# Effective capacitance of a resistively shielded load: which way does it move?

A fast buffer drives a resistive line. The load is a π network: a near capacitance $C_2$ from the driver output to ground, a resistance $R$ from the output to a far node, and a far capacitance $C_1$ from that node to ground. For an output ramp of duration $T$, the single capacitor that has drawn the same charge at the end of the ramp is

$$C_{\rm eff}=C_2+C_1\left[1-\frac{RC_1}{T}\left(1-e^{-T/RC_1}\right)\right].\tag{1}$$

**Question.** How does $C_{\rm eff}$ respond, in sign and size, when (a) the ramp duration is halved, (b) the barrier around the metal is thinned, (c) the permittivity is lowered, (d) the length is doubled, and (e) resistivity and ramp duration are both doubled?

## Comments on the formula

**On "the same charge".** The elements are linear and initially uncharged. The driver output is $V=V_0t/T$ for $0\le t\le T$ and stays at $V_0$ afterwards, so $T$ is the time for the full swing. With $\tau=RC_1$, the far-node voltage obeys $\tau\dot v_1+v_1=V$. During the ramp,

$$v_1(t)=\frac{V_0}{T}\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

Setting the delivered charge $C_2V_0+C_1v_1(T)$ equal to $C_{\rm eff}V_0$ gives (1).

**On the bracket.** It is $v_1(T)/V_0$, the fraction of the swing that the far node has completed when the ramp ends. With $x=T/\tau$ it reads

$$k(x)=1-\frac{1-e^{-x}}{x}=\int_0^1\left(1-e^{-xu}\right)du .$$

The integral shows that $k$ rises from 0 to 1 and is concave. Hence $C_{\rm eff}$ runs from $C_2$ for a fast ramp to $C_1+C_2$ for a slow one, and $0<xk'<k$ for $x>0$.

**On the three elements.** Take a uniform line of length $L$, with resistance $r$ and capacitance $c$ per length, no inductance, grounded neighbours and an open far end. Write $R_w=rL$ and $C_w=cL$. The line equations $\partial_zv=-ri$ and $\partial_zi=-c\,\partial_tv$ give the input admittance, with Laplace variable $s$,

$$Y=\sqrt{\frac{sC_w}{R_w}}\tanh\sqrt{sR_wC_w}=sC_w-\frac{s^2R_wC_w^2}{3}+\frac{2s^3R_w^2C_w^3}{15}-\dots$$

The π network has

$$Y_\pi=sC_2+\frac{sC_1}{1+sRC_1}=s(C_1+C_2)-s^2RC_1^2+s^3R^2C_1^3-\dots$$

We define its elements by matching these three orders:

$$C_2=\tfrac16C_w,\qquad C_1=\tfrac56C_w,\qquad R=\tfrac{12}{25}R_w,\qquad \tau=\tfrac25R_wC_w .$$

Equation (1) becomes

$$C_{\rm eff}=\frac{cL}{6}\,[1+5k(x)],\qquad x=\frac{5T}{2rcL^2}.\tag{2}$$

**On the response.** Logarithmic differentiation of (2) gives

$$d\ln C_{\rm eff}=S\,d\ln T-S\,d\ln r+(1-S)\,d\ln c+(1-2S)\,d\ln L,\tag{3}$$

$$S=\frac{5xk'}{1+5k}=\frac{5\left[1-(1+x)e^{-x}\right]}{6x-5\left(1-e^{-x}\right)} .$$

One number thus governs all four responses. Since $0<xk'<k$, it satisfies $0<S<1$ at every positive $x$. Signs and bounds drawn from this inequality therefore hold for finite changes too.

## The starting point

Take a model metal line of pitch 28 nm. Its assumed parameters are a width $w$ of half the pitch, a height $H$ of 28 nm, a core resistivity $\rho$ of 5 × 10⁻⁸ Ω m, and a capacitance of 0.2 fF/µm. A barrier of assumed thickness $b$ = 2 nm lies within this outline, on both side walls and the bottom. It counts as part of the electrode but carries no current along the line, so

$$r=\frac{\rho}{(w-2b)(H-b)} .$$

All numbers below belong to this model.

For a length of 20 µm, $R_w$ is 3850 Ω and $C_w$ is 4 fF. The π network has $C_2$ = 0.667 fF, $C_1$ = 3.33 fF and $\tau$ = 6.15 ps. A ramp of 10 ps gives $x$ = 1.625 and $k$ = 0.506. Then $C_{\rm eff}$ is 2.35 fF, or 58.8 % of the line's capacitance, and $S$ = 0.421.

## Predictions by reasoning

**(a) Half the ramp duration.** The far node has less time to follow, so $C_{\rm eff}$ falls. Because $S<1$, it falls by less than half.

**(b) Barrier thinned to 1 nm.** Hold $\rho$ and the outline fixed, so that $c$ is unchanged. The larger core multiplies $r$ by 0.802. More charge reaches $C_1$ during the ramp, and $C_{\rm eff}$ rises, by a factor smaller than 1.25.

**(c) Every permittivity multiplied by 0.8.** At fixed geometry, $c$ takes the same factor. There is less capacitance to charge, but $\tau$ shortens and a larger fraction of it is charged in time. Since $0<1-S<1$, the first effect wins: $C_{\rm eff}$ falls, by less than 20 %.

**(d) Twice the length.** The capacitance doubles while $\tau$ quadruples. The sign is that of $1-2S$, which the bound $0<S<1$ leaves open. At the starting point this exponent is 0.158, so we predict a rise far short of a doubling.

**(e) Twice the resistivity and twice the ramp duration.** Neither $x$ nor $cL$ changes, and so $C_{\rm eff}$ stays the same.

## The calculation

Let $f_T$, $f_r$, $f_c$ and $f_L$ be the factors applied to the four parameters. Integrating (3) with $S$ frozen at its starting value gives the estimate

$$\frac{C_{\rm eff}^{\rm new}}{C_{\rm eff}}\approx\left(\frac{f_T}{f_r}\right)^{S}f_c^{\,1-S}f_L^{\,1-2S}.$$

The table sets it beside the full evaluation of (2).

| Case | $x$ | $C_{\rm eff}$ (fF) | Estimated change (%) | Change from (2) (%) |
|---|---|---|---|---|
| Start | 1.625 | 2.35 | 0 | 0 |
| (a) Faster ramp | 0.8125 | 1.72 | -25.3 | -27.0 |
| (b) Thinner barrier | 2.025 | 2.57 | 9.7 | 9.3 |
| (c) Lower permittivity | 2.031 | 2.06 | -12.1 | -12.5 |
| (d) Double length | 0.4062 | 2.52 | 11.5 | 7.2 |
| (e) Double $\rho$ and $T$ | 1.625 | 2.35 | 0 | 0 |

Every predicted sign and bound is met. The estimate overshoots in (d) because $S$ varies along the way: its mean over $\ln L$ is 0.450, above the starting value, which reduces the exponent $1-2S$.

## Comments on the answers

**On (b): a larger load with a shorter lag.** Integrating $\tau\dot v_1=V-v_1$ over all time gives

$$\frac1{V_0}\int_0^\infty(V-v_1)\,dt=\tau .$$

The mean lag of the far node behind the driver is therefore $\tau$. Thinning the barrier cuts it from 6.15 ps to 4.94 ps while $C_{\rm eff}$ rises. The final charge $C_wV_0$ is unchanged, and a larger share of it is delivered during the ramp.

**On (d): the line and its π network.** The partial-fraction expansion of the hyperbolic tangent turns the line's admittance into parallel series-RC branches:

$$Y=\sum_{n=0}^\infty\frac{sC_wa_n}{1+s\tau_n},\qquad a_n=\frac{8}{(2n+1)^2\pi^2},\qquad \tau_n=\tfrac12a_nR_wC_w .$$

Each branch charges like the far node above, so the equal-charge capacitance of the line itself is

$$C_{\rm line}=C_w\sum_{n=0}^\infty a_n\,k(T/\tau_n).$$

This is 2.36 fF at the start and 2.43 fF at double length, a rise of 3.0 %. The π network gives the same sign but more than twice the change. As $L\to\infty$, the sum becomes an integral over $q=\sqrt{T/\tau_n}$:

$$C_{\rm line}\to\frac2\pi\sqrt{\frac{cT}{r}}\int_0^\infty\frac{k(q^2)}{q^2}\,dq=\frac{4}{3\sqrt\pi}\sqrt{\frac{cT}{r}} .$$

The limit is 2.43 fF. The line's load thus saturates, whereas (2) contains the term $cL/6$ and grows without bound.

The length $L$ is varied in the plot of $C_{\rm eff}$ and $C_{\rm line}$, with $r$ and $c$ at their starting values and $T$ = 10 ps. The two curves nearly coincide up to the starting length of 20 µm. By 40 µm, case (d), the line has leveled off at 2.43 fF, while the π network's load keeps rising.

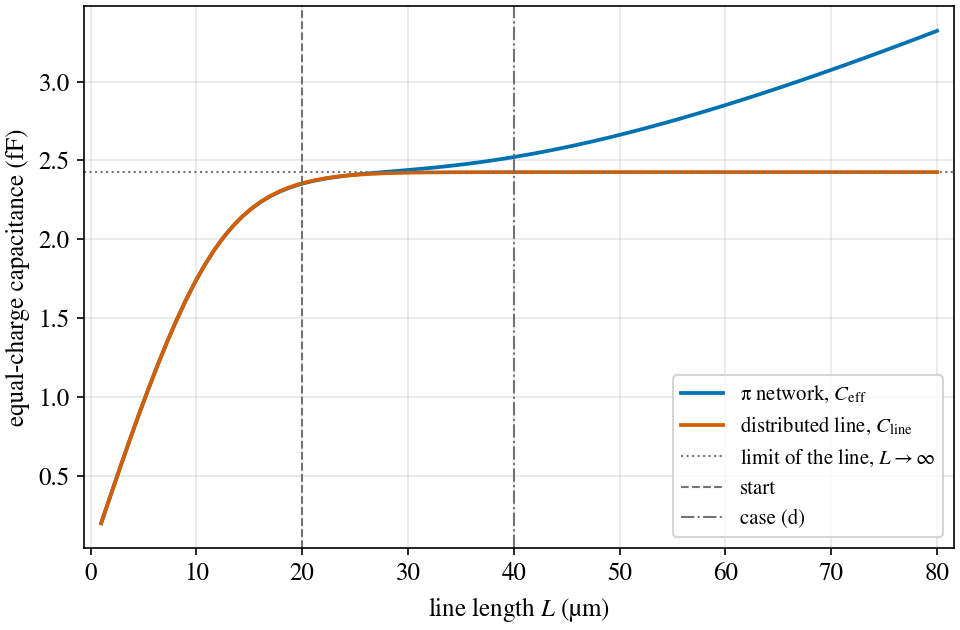

**On the prescribed ramp.** Now let $T$ respond. Suppose that the buffer keeps the ramp shape and swing and supplies a set mean current $\bar I$ during the ramp, so that $\bar IT=V_0C_{\rm eff}$. Combining this with (3) gives

$$d\ln T=d\ln c+\frac{-\,d\ln\bar I-S\,d\ln r+(1-2S)\,d\ln L}{1-S}.$$

Doubling the current more than halves $T$, because the faster ramp also sees a smaller load. Solving the charge balance with (2), $T$ drops from 10 ps to 2.82 ps. At the original current, the thinner barrier lengthens the ramp to 11.5 ps. The lower permittivity shortens it in proportion to $c$, to 8 ps. In that case $x$ is unchanged, and $C_{\rm eff}$ falls by the full 20 %, against 12.5 % at fixed ramp duration.